# Retained dose of a shallow predeposition with surface loss

**Problem.** A dopant dose $Q_0$ (atoms per unit area) lies in a thin layer at the surface of a silicon wafer. During the drive-in the dopant diffuses into the wafer and also leaves through the surface with the flux $hC_s$, where $C_s$ is the concentration at the surface. Find the dose $Q(t)$ that remains, its behaviour at short and long times, and the error made by treating the initial layer as infinitely thin. Evaluate the result for a model of a shallow arsenic implant annealed with a bare surface in vacuum.

## 1. Premises and notation

1. The silicon fills the half-space $x\ge 0$, where $x$ is the depth. The dopant concentration $C(x,t)$ is uniform along the surface. The surface is at rest: no oxide grows and no silicon is removed.
2. All the dopant is mobile, and there are no sources or traps in the volume. The flux toward increasing $x$ is given by Fick's law, $J=-D\,\partial C/\partial x$, with a diffusivity $D>0$ independent of depth and concentration.
3. The flux out of the silicon is $hC_s$, with $C_s(t)=C(0,t)$. The transfer coefficient $h>0$ has the dimension of a velocity and is independent of concentration. No dopant returns from the vacuum.
4. The anneal is isothermal from $t=0$ onward, and $D$ and $h$ are constant in time. The concentration and its gradient vanish as $x\to\infty$.
5. At $t=0$ the dose is a sheet at depth $a>0$. The thin predeposition is the limit $a\to0^+$, taken after the problem has been solved, so that the whole of $Q_0$ starts inside the silicon.

Conservation of dopant, $\partial C/\partial t=-\partial J/\partial x$, together with premises 2 and 5 gives

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad C(x,0)=Q_0\,\delta(x-a). \tag{1}$$

The outward direction is that of decreasing $x$, so the outward flux is $-J(0,t)$. Premise 3 therefore reads

$$D\left.\frac{\partial C}{\partial x}\right|_{x=0}=hC_s. \tag{2}$$

We use the abbreviations

$$k=\frac hD,\qquad \ell=\sqrt{Dt},\qquad \tau=\frac{D}{h^2},\qquad w=\frac{h^2t}{D}=\frac t\tau,\qquad u=k\ell=\sqrt w .$$

Thus $u$ is the ratio of the diffusion length $\ell$ to the length $1/k=D/h$ set by the surface, and $\tau$ is the time at which these two lengths are equal.

The retained dose is $Q(t)=\int_0^\infty C\,dx$. Integrating (1) over depth, with premise 4 at infinity and (2) at the surface, gives the dose balance

$$\frac{dQ}{dt}=D\left[\frac{\partial C}{\partial x}\right]_0^\infty=-hC_s. \tag{3}$$

This equation contains two unknown functions, $Q$ and $C_s$, so we solve for the profile first and use (3) afterwards as a check.

**An auxiliary function.** The complementary error function is $\operatorname{erfc}u=1-\operatorname{erf}u=(2/\sqrt\pi)\int_u^\infty e^{-p^2}dp$. Substituting $p=u+v$ and multiplying by $e^{u^2}$ defines

$$F(u)\equiv e^{u^2}\operatorname{erfc}u=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2uv}\,dv. \tag{4}$$

Each derivative with respect to $u$ brings a factor $-2v$ into the integrand. Hence $F$ is positive, strictly decreasing and convex, and $F(0)=1$. Differentiating the product $e^{u^2}\operatorname{erfc}u$ gives

$$F'(u)=2uF(u)-\frac{2}{\sqrt\pi}. \tag{5}$$

## 2. Solution in the Laplace domain

Define $\tilde C(x,s)=\int_0^\infty e^{-st}C(x,t)\,dt$ for $s>0$, and put $q=\sqrt{s/D}$. The transform of $\partial C/\partial t$ is $s\tilde C-C(x,0)$, so (1) and (2) become

$$\frac{\partial^2\tilde C}{\partial x^2}-q^2\tilde C=-\frac{Q_0}{D}\,\delta(x-a),\qquad \left.\frac{\partial\tilde C}{\partial x}\right|_{x=0}=k\,\tilde C(0,s).$$

Away from $x=a$ the solutions are combinations of $e^{qx}$ and $e^{-qx}$. Integrating across $x=a$ shows that $\tilde C$ is continuous there while its slope jumps by $-Q_0/D$. The function $Q_0e^{-q|x-a|}/(2Dq)$ has this jump. Premise 4 excludes an added term in $e^{qx}$, which leaves one free constant $r$:

$$\tilde C=\frac{Q_0}{2Dq}\left[e^{-q|x-a|}+r\,e^{-q(x+a)}\right].$$

For $x<a$ the first exponential is $e^{q(x-a)}$. At the surface the bracket therefore has the value $(1+r)e^{-qa}$ and the slope $q(1-r)e^{-qa}$. The boundary condition requires $q(1-r)=k(1+r)$, that is,

$$r=\frac{q-k}{q+k}=1-\frac{2k}{q+k}.$$

With the second form of $r$ the transform splits into three terms:

$$\tilde C=Q_0\left[\frac{e^{-q|x-a|}}{2Dq}+\frac{e^{-q(x+a)}}{2Dq}-k\,\frac{e^{-q(x+a)}}{Dq\,(q+k)}\right]. \tag{6}$$

## 3. Inversion

The first two terms are inverted with the known transform of the diffusion kernel,

$$G(z,t)=\frac{e^{-z^2/4Dt}}{\sqrt{4\pi Dt}},\qquad \tilde G(z,s)=\frac{e^{-q|z|}}{2Dq}. \tag{7}$$

This pair is the case $A=z^2/4D$ of the standard integral $\int_0^\infty t^{-1/2}e^{-A/t-st}\,dt=\sqrt{\pi/s}\;e^{-2\sqrt{As}}$, valid for $A\ge0$ and $s>0$.

For the third term write $1/(q+k)=\int_0^\infty e^{-(q+k)y}\,dy$. Then, for $z\ge0$,

$$\frac{e^{-qz}}{Dq\,(q+k)}=2\int_0^\infty e^{-ky}\,\tilde G(z+y,s)\,dy.$$

The integrands are positive, so by Tonelli's theorem the integral over $y$ and the Laplace integral over $t$ may be interchanged. The left side is therefore the transform of

$$E(z,t)=2\int_0^\infty e^{-ky}\,G(z+y,t)\,dy. \tag{8}$$

To evaluate $E$, complete the square in the exponent, using $k^2\ell^2=w$:

$$ky+\frac{(z+y)^2}{4\ell^2}=\left(\frac{z+y}{2\ell}+u\right)^2-kz-w.$$

Take the expression in the large parentheses as the new variable $p$. Then $dy=2\ell\,dp$, the lower limit is $z/2\ell+u$, and the prefactor of $G$ is $1/(2\ell\sqrt\pi)$. This gives

$$E(z,t)=e^{kz+w}\operatorname{erfc}\!\left(\frac{z}{2\ell}+u\right)=e^{-z^2/4\ell^2}\,F\!\left(u+\frac{z}{2\ell}\right). \tag{9}$$

The second form shows that, for $z\ge0$, $E$ is positive, decreases with $z$ and vanishes as $z\to\infty$. In the derivative of the first form, the exponential factor contributes $kE$ and the error function contributes $-e^{-z^2/4\ell^2}/(\ell\sqrt\pi)$, so

$$\frac{\partial E}{\partial z}=kE-2G. \tag{10}$$

By Lerch's theorem a continuous function of $t>0$ is determined by its Laplace transform. The profile belonging to (6) is thus

$$C(x,t)=Q_0\left[G(x-a,t)+G(x+a,t)-kE(x+a,t)\right]. \tag{11}$$

The first two terms, the source and its mirror image, are the solution for a sealed surface, $h=0$. The third term is the depletion caused by the loss.

## 4. The retained dose

By (10), $kE=\partial E/\partial z+2G$. Inserting this in (11) gives

$$\frac{C}{Q_0}=G(x-a,t)-G(x+a,t)-\frac{\partial}{\partial x}E(x+a,t). \tag{12}$$

Now integrate over $0\le x<\infty$. The first term gives the integral of $G$ from $-a$ to $\infty$, and the second removes the part from $a$ to $\infty$. Their difference is $\int_{-a}^{a}G\,dz=\operatorname{erf}(a/2\ell)$. The last term gives $E(a,t)$, because $E$ vanishes at infinity. The fraction retained from a sheet at depth $a$ is therefore

$$R(a,t)=\operatorname{erf}\frac{a}{2\ell}+e^{ka+w}\operatorname{erfc}\!\left(\frac{a}{2\ell}+\sqrt w\right). \tag{13}$$

For fixed $t>0$ this expression is continuous at $a=0$, where its first term vanishes. The limit $a\to0^+$ gives the **retained dose of the thin predeposition**:

$$\boxed{\;\frac{Q(t)}{Q_0}=F(\sqrt w)=e^{w}\operatorname{erfc}\sqrt w,\qquad w=\frac{h^2t}{D}\;} \tag{14}$$

The retained fraction is independent of $Q_0$ and depends on $h$, $D$ and $t$ through the single combination $w$. Since $F$ decreases, a larger $h$ or a longer anneal lowers it, while a larger $D$ at fixed $h$ and $t$ raises it.

## 5. Profile and check of the dose balance

In the same limit, with the scaled depth $\xi=x/2\ell$, equations (9) and (11) give

$$C(x,t)=\frac{Q_0}{\ell}\,e^{-\xi^2}\left[\frac1{\sqrt\pi}-uF(u+\xi)\right]. \tag{15}$$

Setting $\xi=0$ and using $1/\ell=k/u$ gives the surface concentration,

$$C_s=kQ_0\left[\frac{1}{\sqrt{\pi w}}-F(\sqrt w)\right]. \tag{16}$$

The first term equals $Q_0/\sqrt{\pi Dt}$, the surface concentration for a sealed surface.

To check the dose balance, use (5) with $du/dw=1/(2u)$:

$$\frac{d}{dw}F(\sqrt w)=F(\sqrt w)-\frac1{\sqrt{\pi w}}. \tag{17}$$

Since $dw/dt=h^2/D=hk$, the time derivative of (14) is $hkQ_0$ times the right side of (17). By (16) this equals $-hC_s$, as (3) requires.

The position of the concentration maximum follows from differentiating (15) with the help of (5):

$$\frac{\partial C}{\partial\xi}=\frac{2Q_0}{\ell\sqrt\pi}\,e^{-\xi^2}\left[u-\xi-\sqrt\pi\,u^2F(u+\xi)\right].$$

Replacing $e^{-v^2}$ by $1$ in (4) shows that $F(u)<1/(\sqrt\pi\,u)$, so the bracket is positive at $\xi=0$. It is negative at $\xi=u$, and it is concave in $\xi$ because $F$ is convex. It therefore has one positive zero $\xi_m$, given by

$$u-\xi_m=\sqrt\pi\,u^2F(u+\xi_m),\qquad 0<\xi_m<u. \tag{18}$$

For $t>0$ the profile thus has a single maximum, which lies below the surface at $x_m=2\ell\xi_m$.

## 6. Short times

For $p>0$, Taylor's theorem with the Lagrange remainder gives

$$1-p<e^{-p}<1-p+\tfrac12p^2. \tag{19}$$

Apply this to the factor $e^{-2uv}$ in (4). The integrals of $1$, $v$ and $v^2$ with the weight $(2/\sqrt\pi)e^{-v^2}$ over $v>0$ are $1$, $1/\sqrt\pi$ and $1/2$. Hence

$$1-2\sqrt{\frac w\pi}<\frac{Q}{Q_0}<1-2\sqrt{\frac w\pi}+w. \tag{20}$$

For $w\ll1$ the lost dose is therefore $2Q_0h\sqrt{t/(\pi D)}$, with an error below $wQ_0$. The same expression results from integrating the flux $hQ_0/\sqrt{\pi Dt}$ over time. To leading order, the loss is thus driven by the surface concentration of the sealed-surface profile. This flux diverges as $t\to0$, but its time integral is finite, and $Q\to Q_0$.

## 7. Long times

Now apply (19) to the other factor in (4), $e^{-v^2}$, and use $\int_0^\infty v^ne^{-2uv}\,dv=n!/(2u)^{n+1}$. The terms $1$, $-v^2$ and $v^4/2$ give $1/(2u)$, $-1/(4u^3)$ and $3/(8u^5)$. After multiplication by $2/\sqrt\pi$,

$$\frac{1}{\sqrt{\pi w}}\left(1-\frac1{2w}\right)<\frac{Q}{Q_0}<\frac{1}{\sqrt{\pi w}}\left(1-\frac1{2w}+\frac{3}{4w^2}\right). \tag{21}$$

Both parentheses tend to $1$ as $w\to\infty$. With $\simeq$ meaning that the ratio of the two sides tends to $1$,

$$\boxed{\;\frac{Q}{Q_0}\simeq\frac1{\sqrt{\pi w}}=\frac1h\sqrt{\frac{D}{\pi t}}\qquad(w\to\infty)\;} \tag{22}$$

The inequality $F(u)<1/(\sqrt\pi\,u)$ shows that the retained fraction lies below this asymptote, and (21) shows that the shortfall is less than the fraction $1/(2w)$ of it. In this limit, halving the dose takes a fourfold increase of the total anneal time. For any constant $\lambda>0$ the product $e^{\lambda t}Q(t)$ grows without bound, so the dose falls more slowly than any decaying exponential.

**The loss rate per retained atom.** An exponential decay would require the rate $\Gamma=-Q^{-1}dQ/dt=hC_s/Q$ to be constant, which means that $C_s$ would have to stay proportional to $Q$. Inserting (21) in (16), the leading terms cancel and leave

$$C_s\simeq\frac{kQ_0}{2\sqrt\pi\,w^{3/2}},\qquad \Gamma\simeq\frac{hk}{2w}=\frac1{2t}. \tag{23}$$

The surface concentration falls as $t^{-3/2}$, faster than the dose, and the loss rate per retained atom tends to zero.

**The position of the retained dopant.** For $a\to0^+$, equation (12) reduces to $C=-Q_0\,\partial E/\partial x$. Differentiate (8) under the integral sign, using $\partial G/\partial z=-zG/(2\ell^2)$, and substitute $p=ky$:

$$C=\frac{Q_0}{\sqrt\pi\,\ell u}\int_0^\infty e^{-p}\left(\xi+\frac p{2u}\right)e^{-(\xi+p/2u)^2}dp. \tag{24}$$

The integrand is positive and is bounded by a constant times $e^{-p}$. By dominated convergence the integral tends to $\xi e^{-\xi^2}$ as $u\to\infty$ at fixed $\xi$. This limiting shape vanishes at the surface and peaks at $\xi=1/\sqrt2$, that is, at $x=\sqrt{2Dt}$. Its integral over $dx=2\ell\,d\xi$ is $\ell$, which reproduces (22). The retained dopant therefore lies at a depth that grows as $\sqrt t$, and it has to diffuse back over this distance before it can leave.

**The dose as a sum of exponentials.** Consider

$$g(w)=\frac2\pi\int_0^\infty\frac{e^{-w\eta^2}}{1+\eta^2}\,d\eta. \tag{25}$$

It satisfies $g(0)=1$ and, for $w>0$, $g-dg/dw=(2/\pi)\int_0^\infty e^{-w\eta^2}d\eta=1/\sqrt{\pi w}$. These are the initial value and the differential equation (17) of $F(\sqrt w)$. The difference of the two functions is then a multiple of $e^w$ that vanishes at $w=0$, so $g=Q/Q_0$. The retained fraction is a superposition of exponentials with decay rates $\eta^2/\tau$. These rates extend continuously down to zero, so there is no smallest positive rate to govern the late decay.

## 8. Finite depth of the initial layer

Differentiate (13) with respect to $a$. The error function contributes $2G(a,t)$, and by (10) the second term contributes $kE(a,t)-2G(a,t)$. The Gaussian terms cancel, so $\partial R/\partial a=kE(a,t)$ and

$$R(a,t)=F(u)+k\int_0^aE(z,t)\,dz. \tag{26}$$

Since $0<E(z,t)\le E(0,t)=F(u)$, the fraction $R$ lies between $F(u)$ and $(1+ka)F(u)$.

Let the initial profile now be any distribution $C_0(a)\ge0$ with dose $Q_0$ and finite mean depth $\bar a=Q_0^{-1}\int_0^\infty aC_0(a)\,da$. Equations (1) and (2) are linear, so $Q(t)=\int_0^\infty C_0(a)R(a,t)\,da$. Averaging the bounds on $R$ with the weight $C_0/Q_0$ gives, for all $t>0$,

$$F(\sqrt w)\le\frac{Q}{Q_0}\le\left(1+\frac{h\bar a}{D}\right)F(\sqrt w). \tag{27}$$

As $t\to\infty$ at fixed $z$, equations (9) and (22) show that $E(z,t)/F(u)\to1$. This ratio is at most $1$, so dominated convergence applies to (26) and to its average over $C_0$:

$$\frac{Q}{Q_0}\simeq\frac{1+h\bar a/D}{\sqrt{\pi w}}\qquad(w\to\infty). \tag{28}$$

A finite initial depth thus changes the prefactor of the long-time law and leaves its exponent unchanged. The relative correction persists even when $\ell\gg\bar a$.

**Range of validity.** Equation (14) holds under premises 1 to 5: a fixed surface on a semi-infinite wafer, constant $D$ and $h$, fully mobile dopant, first-order loss without return, and a sheet source at the surface. For an initial layer of finite depth, the retained dose exceeds (14) by at most the fraction $h\bar a/D$. For the dose, "thin" therefore means $\bar a\ll D/h$.

## 9. Numerical illustration

A shallow arsenic implant of dose 10¹³ cm⁻² and mean depth 2 nm is annealed in vacuum with a bare surface for 3600 s at 1000 °C. We describe it by a model obeying premises 1 to 4, with the assumed diffusivity $D$ = 2 × 10⁻¹⁵ cm²/s and the assumed transfer coefficient $h$ = 10⁻⁹ cm/s. The temperature enters through these two parameters. The results below belong to this model and are not measured properties of arsenic in silicon.

**Scales.** The surface length is $D/h$ = 20 nm and the characteristic time is $\tau$ = 2000 s. At the end of the anneal the diffusion length is $\ell$ = 26.8 nm, so that $w$ = 1.80 and $u$ = 1.34.

**Dose.** The thin-layer result (14) gives $Q/Q_0$ = 0.350. The retained dose is 3.50 × 10¹² cm⁻², and 6.50 × 10¹² cm⁻² has left through the surface.

**Profile.** Equation (16) gives $C_s$ = 3.55 × 10¹⁷ cm⁻³, against 2.10 × 10¹⁸ cm⁻³ for a sealed surface. The root of (18) is $\xi_m$ = 0.449. The maximum therefore lies at a depth of 24.1 nm, where (15) gives a concentration of 5.75 × 10¹⁷ cm⁻³.

**Effect of the implant depth.** Here $h\bar a/D$ = 0.100. By (27), any initial profile with this mean depth retains a fraction between 0.350 and 0.385. For a sheet at that depth, (13) gives 0.384, which exceeds the thin-layer value by 9.90 %.

**Time dependence.** Solving $F(\sqrt w)=1/2$ gives $w$ = 0.591, so half of the thin-layer dose is lost by $t_{1/2}$ = 1180 s. Solving $F(\sqrt w)=1/4$ gives $w$ = 4.21, or $t$ = 8420 s. The second halving thus takes 6.1 times as long as the first. The table compares (14) with the sheet at finite depth, with the asymptote, and with an exponential that has the same first half-life.

| $t$ (s) | $w$ | Thin layer, (14) | Sheet at depth $\bar a$, (13) | Asymptote, (22) | Exponential, $2^{-t/t_{1/2}}$ |
|---|---|---|---|---|---|
| 60 | 0.0300 | 0.831 | 0.902 | 3.26 | 0.965 |
| 600 | 0.300 | 0.592 | 0.649 | 1.03 | 0.704 |
| 3600 | 1.80 | 0.350 | 0.384 | 0.421 | 0.121 |
| 36000 | 18 | 0.130 | 0.142 | 0.133 | 6.90 × 10⁻¹⁰ |

In the last row the thin-layer value lies 2.57 % below the asymptote, within the bound $1/(2w)$ = 2.78 % set by (21). At that time the thin layer of the model still retains 13.0 % of its dose, whereas the exponential with the same first half-life would leave a fraction of 6.9 × 10⁻¹⁰.

Compared with the exponential of the same first half-life, the thin-layer fraction (14) is lower before $t_{1/2}$ = 1180 s and falls far more slowly afterwards, approaching the asymptote (22) from below. The figure shows this against the anneal time for $D$ = 2 × 10⁻¹⁵ cm²/s and $h$ = 10⁻⁹ cm/s. The curve for a sheet at depth $\bar a$ = 2 nm stays above the thin-layer curve and exceeds it by less than the fraction $h\bar a/D$ = 0.100.

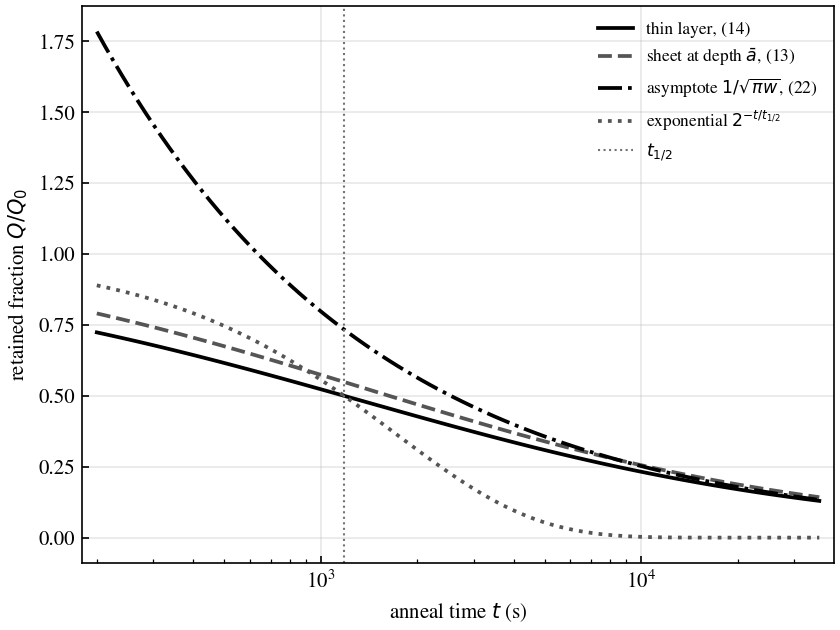

